# Steady centrifugal slurry film on a bare platen

## Problem

Ceria slurry is fed at the rate $Q$ = 50 mL/min onto the centre of a smooth horizontal platen of radius $R$ = 150 mm. The platen turns at $N$ = 120 rpm and carries neither pad nor wafer. Take $g$ = 9.81 m/s².

The slurry is a model liquid with the assumed parameters below. All numerical results are those of this model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Slurry viscosity | $\mu$ | 1.5 mPa s |
| Slurry density | $\rho$ | 1050 kg/m³ |
| Surface tension | $\sigma$ | 0.07 N/m |
| Abrasive particle diameter | $d_p$ | 100 nm |
| Abrasive particle density | $\rho_p$ | 7000 kg/m³ |

Premises:

1. The flow is steady and axisymmetric, and the film is continuous.
2. The slurry is incompressible and Newtonian, with uniform $\mu$ and $\rho$. Nothing evaporates.
3. The slurry does not slip on the platen. The air exerts a uniform pressure $p_a$ and no shear stress.
4. The film is thin: its thickness $h$ is much less than the radius $r$, and $r$ is the length over which it varies.
5. In the annulus from $r_1$ = 50 mm to $R$ the flow is developed: it does not depend on the shape of the feed jet or on the way the liquid leaves the rim. Values quoted at $R$ are those of this developed film.

Tasks:

- **(a)** Derive the velocity profile and the thickness $h(r)$ in the viscous limit, in which viscous stress balances the centrifugal force.
- **(b)** Evaluate the thickness, the mean and surface speeds and the wall shear stress at $r_1$, at $r_2$ = 100 mm and at $R$.
- **(c)** Find the volume of slurry on the annulus and the time it takes to cross it.
- **(d)** Find the first corrections to $h$ from inertia, gravity and surface tension. Do they stay below 1 % on the annulus?
- **(e)** Find the torque and power that the film on the annulus draws from the platen.
- **(f)** Estimate how far the particles drift relative to the liquid during the crossing.
- **(g)** What feed rate, or what platen speed, gives $h_t$ = 100 µm at $r_2$?

## Solution

### Conventions and governing equations

Use cylindrical coordinates that turn with the platen. The height $z$ points upward, with the platen at $z=0$ and the free surface at $z=h(r)$. The velocity components in this frame are $u$ (radial), $v$ (azimuthal, positive in the sense of rotation) and $w$ (axial). The azimuthal velocity in the laboratory is $\omega r+v$. A prime marks the derivative of a function of one variable.

Data in SI units:

- Angular speed: $\omega=2\pi N$ = 12.57 rad/s.
- Feed rate: $Q$ = 8.33 × 10⁻⁷ m³/s.
- Kinematic viscosity: $\nu=\mu/\rho$ = 1.43 × 10⁻⁶ m²/s.

Start from the continuity and Navier–Stokes equations. By premise 4, the viscous terms with radial derivatives are smaller than those with axial derivatives by a factor of order $(h/r)^2$. Drop terms of this order. There remain

$$\frac1r\frac{\partial (ru)}{\partial r}+\frac{\partial w}{\partial z}=0, \tag{1}$$

$$u\frac{\partial u}{\partial r}+w\frac{\partial u}{\partial z}-\omega^2r-2\omega v-\frac{v^2}{r}=-\frac1\rho\frac{\partial p}{\partial r}+\nu\frac{\partial^2u}{\partial z^2}, \tag{2}$$

$$u\frac{\partial v}{\partial r}+w\frac{\partial v}{\partial z}+\frac{uv}{r}+2\omega u=\nu\frac{\partial^2v}{\partial z^2}. \tag{3}$$

Here $\omega^2r$ is the centrifugal term, and $2\omega v$ and $2\omega u$ are the Coriolis terms.

To the same order the axial balance is hydrostatic. With the Young–Laplace pressure jump at a surface of small slope,

$$p=p_a+\rho g\,(h-z)-\sigma\left(h''+\frac{h'}{r}\right). \tag{4}$$

Premise 3 gives the boundary conditions

$$u=v=w=0\ \ \text{at } z=0,\qquad \frac{\partial u}{\partial z}=\frac{\partial v}{\partial z}=0\ \ \text{at } z=h. \tag{5}$$

In a steady state without evaporation, the whole feed crosses every circle:

$$Q=2\pi r\int_0^h u\,dz. \tag{6}$$

### (a) Profile and thickness

In the viscous limit the liquid turns with the platen, $|v|\ll\omega r$, and the radial acceleration and pressure gradient are small compared with $\omega^2r$. Part (d) computes these terms. Equation (2) reduces to

$$\nu\frac{\partial^2u}{\partial z^2}=-\omega^2r. \tag{7}$$

Integrate once, with zero stress at $z=h$:

$$\mu\frac{\partial u}{\partial z}=\rho\omega^2r\,(h-z). \tag{8}$$

The shear stress at height $z$ thus carries the centrifugal force on the liquid above that height. Integrate again, with $u=0$ at $z=0$:

$$u=\frac{\omega^2r}{\nu}\left(hz-\frac{z^2}{2}\right)=\frac{\omega^2rh^2}{\nu}f(\zeta),\qquad f(\zeta)=\zeta-\frac{\zeta^2}{2},\qquad \zeta=\frac zh. \tag{9}$$

The profile is half a parabola with its maximum at the free surface. Since $\int_0^1f\,d\zeta=1/3$, equation (6) becomes

$$Q=\frac{2\pi\rho\,\omega^2r^2h^3}{3\mu}. \tag{10}$$

Solve for the thickness, and call this viscous-limit value $h_0$:

$$\boxed{h_0(r)=\left(\frac{3\mu Q}{2\pi\rho\,\omega^2r^2}\right)^{1/3}} \tag{11}$$

Units: $\mu/\rho$ is in m²/s, $Q$ in m³/s and $\omega^2r^2$ in m²/s². The bracket is therefore in m³ and $h_0$ in m.

One factor $r$ in (10) comes from the circumference and the other from the centrifugal force. Together they give

$$h_0\propto r^{-2/3},\qquad h_0'=-\frac{2h_0}{3r}. \tag{12}$$

The depth-averaged speed $\bar u$, the surface speed $u_s$ and the wall shear stress $\tau_w$ follow from (9) and (8), with $f(1)=1/2$:

$$\bar u=\frac{\omega^2rh_0^2}{3\nu}=\frac{Q}{2\pi rh_0},\qquad u_s=\frac32\,\bar u,\qquad \tau_w=\rho\omega^2rh_0. \tag{13}$$

Hence $\bar u\propto r^{-1/3}$ and $\tau_w\propto r^{1/3}$. The slurry slows down as it moves outward, while the stress on the platen rises.

### (b) Numbers

Write $h_0=(C/r^2)^{1/3}$ with $C=3\nu Q/(2\pi\omega^2)$:

$C$ = 3 × (1.43 × 10⁻⁶ m²/s) × (8.33 × 10⁻⁷ m³/s) / [2π × (12.57 s⁻¹)²] = 3.60 × 10⁻¹⁵ m⁵.

At $r_2$:

- $h_0^3$ = (3.60 × 10⁻¹⁵ m⁵)/(0.100 m)² = 3.60 × 10⁻¹³ m³, so $h_0$ = **71.1 µm**.
- $\bar u$ = (8.33 × 10⁻⁷ m³/s)/[2π × (0.100 m) × (7.11 × 10⁻⁵ m)] = 18.6 mm/s.
- $\tau_w$ = (1050 kg/m³) × (12.57 s⁻¹)² × (0.100 m) × (7.11 × 10⁻⁵ m) = 1.18 Pa.

The same steps at all three radii give:

| Quantity | $r_1$ = 50 mm | $r_2$ = 100 mm | $R$ = 150 mm |
|---|---|---|---|
| Thickness $h_0$ (µm) | 113 | 71.1 | 54.3 |
| Mean speed $\bar u$ (mm/s) | 23.5 | 18.6 | 16.3 |
| Surface speed $u_s$ (mm/s) | 35.2 | 28.0 | 24.4 |
| Platen speed $\omega r$ (m/s) | 0.628 | 1.26 | 1.88 |
| Wall stress $\tau_w$ (Pa) | 0.936 | 1.18 | 1.35 |
| Wall shear rate $\tau_w/\mu$ (s⁻¹) | 624 | 786 | 900 |

The ratio $h_0/r$ falls as $r^{-5/3}$, so on the annulus it is largest at $r_1$. There it equals 0.00226, consistent with premise 4.

### (c) Volume and crossing time

Since $rh_0\propto r^{1/3}$, the volume on the annulus is

$$V=\int_{r_1}^R2\pi rh_0\,dr=\frac{3\pi}{2}\left[R^2h_0(R)-r_1^2h_0(r_1)\right]. \tag{14}$$

$V$ = (3π/2) × (1.22 × 10⁻⁶ m³ − 2.82 × 10⁻⁷ m³) = **4.43 mL**.

A point that moves at the mean speed crosses the annulus in the time

$$\bar t=\int_{r_1}^R\frac{dr}{\bar u}=\frac1Q\int_{r_1}^R2\pi rh_0\,dr=\frac VQ. \tag{15}$$

$\bar t$ = (4.43 mL)/(0.833 mL/s) = **5.31 s**, or 10.6 turns of the platen.

To follow individual layers, write (9) as $u=3\bar uf(\zeta)$. The flow rate below the fractional height $\zeta$ is

$$2\pi r\int_0^{\zeta h_0}u\,dz=Q\,\frac{3\zeta^2-\zeta^3}{2}. \tag{16}$$

This does not depend on $r$. The surfaces of constant $\zeta$ are therefore stream surfaces, and a fluid element keeps its fractional height. Its axial velocity is $w=u\,\zeta h_0'$, which satisfies (1).

The layer at $\zeta$ crosses in the time

$$t(\zeta)=\frac{\bar t}{3f(\zeta)}. \tag{17}$$

The surface layer is the fastest, with $t(1)=2\bar t/3$ = 3.54 s. A layer $d\zeta$ carries the fraction $3f\,d\zeta$ of the feed. The flow-weighted mean of (17) is thus $\int_0^1 3f\,t\,d\zeta=\bar t$.

### (d) First corrections

Evaluate each term omitted from (7) with the solution of part (a), and treat it as a small extra force. Define

$$\varepsilon=\frac{\omega h_0^2}{\nu}. \tag{18}$$

This is the viscous diffusion time $h_0^2/\nu$ divided by the rotation time $1/\omega$. Equation (9) then reads $u=\omega r\,\varepsilon f(\zeta)$.

**Azimuthal lag.** In (3), the three terms on the left that contain $v$ are of order $v/(\omega r)$ relative to $2\omega u$. At leading order, therefore,

$$\nu\frac{\partial^2v}{\partial z^2}=2\omega u.$$

Put $v=\omega r\,\varepsilon^2k(\zeta)$. Then $k''=2f$, and (5) requires $k(0)=0$ and $k'(1)=0$. Two integrations give

$$k(\zeta)=-\frac{2\zeta}{3}+\frac{\zeta^3}{3}-\frac{\zeta^4}{12},\qquad k(1)=-\frac5{12}. \tag{19}$$

The liquid lags behind the platen. At the surface the lag is the fraction $5\varepsilon^2/12$ of the platen speed, which is 0.524 % at $r_1$.

In (2), the Coriolis term is $2\omega v=\omega^2r\cdot2\varepsilon^2k$. The term $v^2/r$ is of relative order $\varepsilon^4$ and does not enter the first correction.

**Radial acceleration.** A fluid element moves at constant $\zeta$, and at constant $\zeta$ the speed varies as $r^{-1/3}$. Hence

$$u\frac{\partial u}{\partial r}+w\frac{\partial u}{\partial z}=-\frac{u^2}{3r}=-\omega^2r\,\frac{\varepsilon^2f^2}{3}. \tag{20}$$

**Pressure gradient.** From (12), $h_0''+h_0'/r=4h_0/(9r^2)$. The radial derivative of this is $-32h_0/(27r^3)$. Equation (4) then gives

$$-\frac1\rho\frac{\partial p}{\partial r}=\omega^2r\,(G-S),\qquad G=\frac{2gh_0}{3\omega^2r^2},\qquad S=\frac{32\,\sigma h_0}{27\rho\,\omega^2r^4}. \tag{21}$$

**Corrected flow rate.** Write $u=(\omega^2rh^2/\nu)\,U(\zeta)$, where $h$ is now the corrected thickness. To first order in $\varepsilon^2$, $G$ and $S$, equation (2) becomes

$$U''=-b(\zeta),\qquad b=1+\varepsilon^2\left(2k+\frac{f^2}{3}\right)+G-S, \tag{22}$$

with $U(0)=0$ and $U'(1)=0$.

The flow rate requires the integral of $U$. The function $f$ obeys the same boundary conditions as $U$, and $f''=-1$. Two integrations by parts therefore leave no boundary terms:

$$\int_0^1U\,d\zeta=-\int_0^1Uf''\,d\zeta=-\int_0^1U''f\,d\zeta=\int_0^1bf\,d\zeta. \tag{23}$$

The polynomial integrals are

$$\int_0^1kf\,d\zeta=-\frac{34}{315},\qquad \int_0^1f^3\,d\zeta=\frac{2}{35}.$$

The coefficient of $\varepsilon^2$ in (23) is thus $-68/315+6/315=-62/315$, and (6) gives

$$Q=\frac{2\pi\omega^2r^2h^3}{3\nu}\left(1-\frac{62}{105}\varepsilon^2+G-S\right). \tag{24}$$

At fixed $Q$, the thickness varies as the power $-1/3$ of the bracket. To first order,

$$\frac{h}{h_0}=1+\frac{62}{315}\,\varepsilon^2-\frac G3+\frac S3. \tag{25}$$

The signs follow from (22):

- The lag weakens the outward force. It outweighs the push from the radial deceleration, so inertia thickens the film.
- The hydrostatic pressure falls outward and helps the flow, so gravity thins the film.
- The capillary pressure rises outward and opposes the flow, so surface tension thickens the film.

| Quantity | $r_1$ | $r_2$ | $R$ |
|---|---|---|---|
| $\varepsilon$ | 0.112 | 0.0445 | 0.0259 |
| Inertia, $62\varepsilon^2/315$ | 0.00248 | 3.90 × 10⁻⁴ | 1.32 × 10⁻⁴ |
| Gravity, $G/3$ | 6.24 × 10⁻⁴ | 9.82 × 10⁻⁵ | 3.33 × 10⁻⁵ |
| Surface tension, $S/3$ | 3.01 × 10⁻⁶ | 1.19 × 10⁻⁷ | 1.79 × 10⁻⁸ |
| $(h_0/r)^2$ | 5.10 × 10⁻⁶ | 5.06 × 10⁻⁷ | 1.31 × 10⁻⁷ |

The surface-tension entry is smaller than $(h_0/r)^2$, the order already dropped in (2)–(4). It is left out of the net corrections below.

Both $\varepsilon^2$ and $G$ fall as $r^{-8/3}$, and $S$ falls as $r^{-14/3}$. Each correction is therefore largest at $r_1$. The net correction there is **0.185 %**, and even the sum of the three magnitudes is below 1 %. The first corrections meet the tolerance on the whole annulus.

**Inner limit.** Inserting (11) in (18) gives

$$\varepsilon=\left(\frac{\ell}{r}\right)^{4/3},\qquad \ell=\left(\frac{3Q}{2\pi\sqrt{\nu\omega}}\right)^{1/2}. \tag{26}$$

With $\sqrt{\nu\omega}$ = 0.00424 m/s, the length is $\ell$ = 9.69 mm. The viscous limit requires $\varepsilon^2\ll1$, so the divergence of (11) at $r\to0$ lies outside its range.

The inertial term of (25) equals a chosen fraction $\delta$ at

$$r_\delta=\ell\left(\frac{62}{315\,\delta}\right)^{3/8}. \tag{27}$$

For $\delta$ = 1 %, $r_\delta$ = 29.6 mm, which is less than $r_1$.

How far inward does the viscous thickness $h_0$ stay within the tolerance? The plot shows the magnitudes of the three corrections in (25) against $r$ on logarithmic axes, at $Q$ = 50 mL/min and $N$ = 120 rpm. Inertia and gravity fall in parallel as $r^{-8/3}$, with inertia larger by a factor of 4.0 and surface tension far below both, so all three lie under the 1 % line beyond $r_\delta$ = 29.6 mm, and hence on the whole annulus.

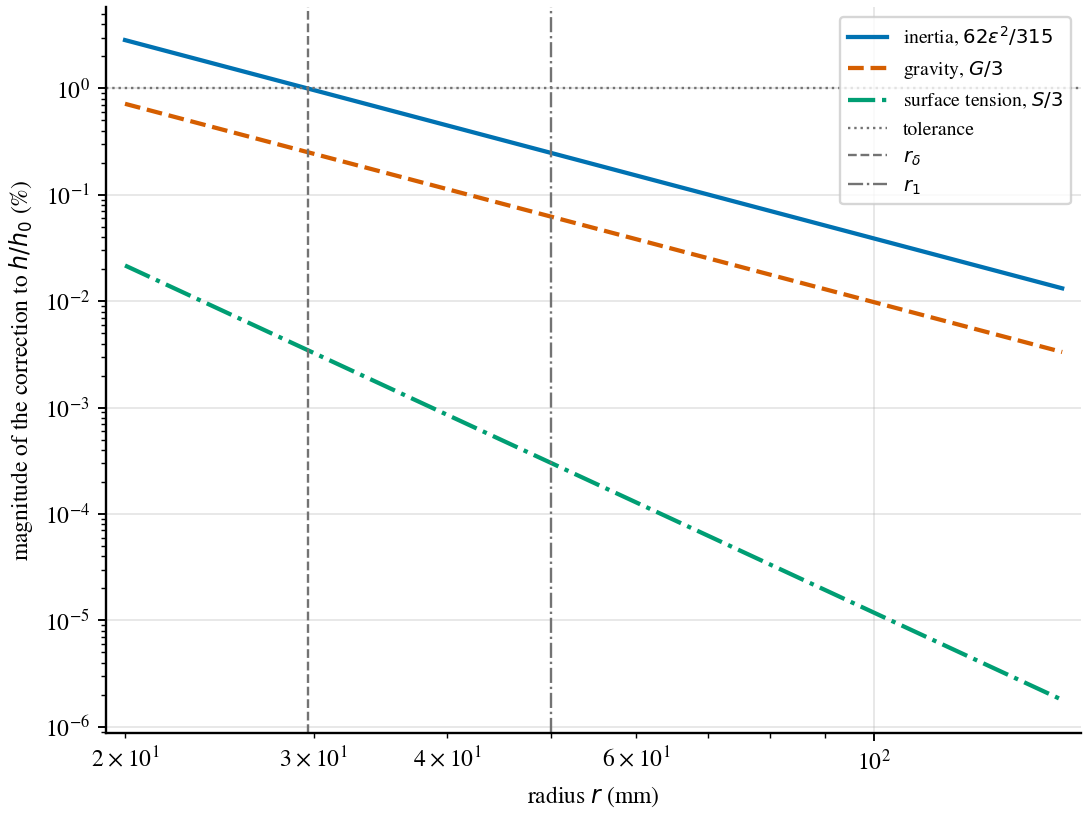

### (e) Torque and power

The platen drags the lagging liquid forward. With $k'(0)=-2/3$ from (19), and with (10) to eliminate $h_0^3$, the azimuthal stress on the liquid is

$$\tau_\theta=-\mu\left.\frac{\partial v}{\partial z}\right|_{z=0}=\frac{2\mu\,\omega r\,\varepsilon^2}{3h_0}=\frac{\rho\,\omega Q}{\pi r}. \tag{28}$$

The torque on the annulus is

$$M=\int_{r_1}^Rr\,\tau_\theta\,2\pi r\,dr=\rho Q\omega\,(R^2-r_1^2). \tag{29}$$

This is the mass flow rate $\rho Q$ times the gain in angular momentum per unit mass. The viscosity has cancelled.

$M$ = (8.75 × 10⁻⁴ kg/s) × (12.57 s⁻¹) × (0.0200 m²) = **2.20 × 10⁻⁴ N m**.

The power is $P=M\omega$ = **2.76 mW**.

At leading order the liquid gains kinetic energy at the rate $\tfrac12\rho Q\omega^2(R^2-r_1^2)=P/2$. From (8) and (10), the viscous dissipation is

$$\int_{r_1}^R2\pi r\int_0^{h_0}\mu\left(\frac{\partial u}{\partial z}\right)^2dz\,dr=\int_{r_1}^R\rho Q\omega^2r\,dr=\frac P2. \tag{30}$$

The energy balance closes: 1.38 mW goes into kinetic energy and as much into heat.

### (f) Particle drift

Treat the particles as isolated rigid spheres, away from the boundaries, in a liquid of viscosity $\mu$ and density $\rho$. For a particle Reynolds number much less than 1, Stokes' drag law applies. Balancing the drag $3\pi\mu d_pv_g$ against the buoyant weight $\pi d_p^3(\rho_p-\rho)g/6$ gives the settling speed

$$v_g=\frac{(\rho_p-\rho)\,g\,d_p^2}{18\mu}. \tag{31}$$

$v_g$ = (5950 kg/m³) × (9.81 m/s²) × (1.00 × 10⁻⁷ m)²/(18 × 0.00150 Pa s) = 21.6 nm/s.

The Reynolds number $\rho v_gd_p/\mu$ is 1.5 × 10⁻⁹, so the condition is met.

In the mean crossing time a particle settles by $v_g\bar t$ = **0.115 µm**. This is 0.21 % of the smallest film thickness, $h_0(R)$.

For the radial drift, replace $g$ in (31) by $\omega^2r$. The drift speed is largest at the rim, where it is 52.2 nm/s. In the time $\bar t$ the radial displacement is thus at most 0.277 µm, a fraction 2.8 × 10⁻⁶ of the width of the annulus.

Both displacements are below one hundredth of the corresponding film dimension, consistent with the uniform composition of premise 2.

### (g) Setting the thickness

By (11), at a fixed radius $h_0\propto(\nu Q)^{1/3}\omega^{-2/3}$. Doubling the feed rate or the viscosity multiplies the thickness by 1.26. Doubling the platen speed multiplies it by 0.630.

The target requires the ratio $h_t/h_0(r_2)$ = 1.41. It is reached by changing either the feed or the speed:

$$Q_t=Q\left(\frac{h_t}{h_0(r_2)}\right)^3\quad\text{at fixed }N,\qquad N_t=N\left(\frac{h_t}{h_0(r_2)}\right)^{-3/2}\quad\text{at fixed }Q. \tag{32}$$

- Feed: $Q_t$ = (50 mL/min) × 2.78 = **139 mL/min** at 120 rpm.
- Speed: $N_t$ = (120 rpm) × 0.600 = **72.0 rpm** at 50 mL/min.

The net corrections (25) at $r_2$ are 0.14 % for the raised feed and 0.016 % for the lowered speed. Both are within the tolerance.

The two settings have the same $Q/\omega^2$. They therefore give the same profile $h_0(r)$ and the same volume on the annulus, 6.22 mL. By (15) their mean crossing times differ: 2.69 s with the raised feed, and 7.47 s with the lowered speed.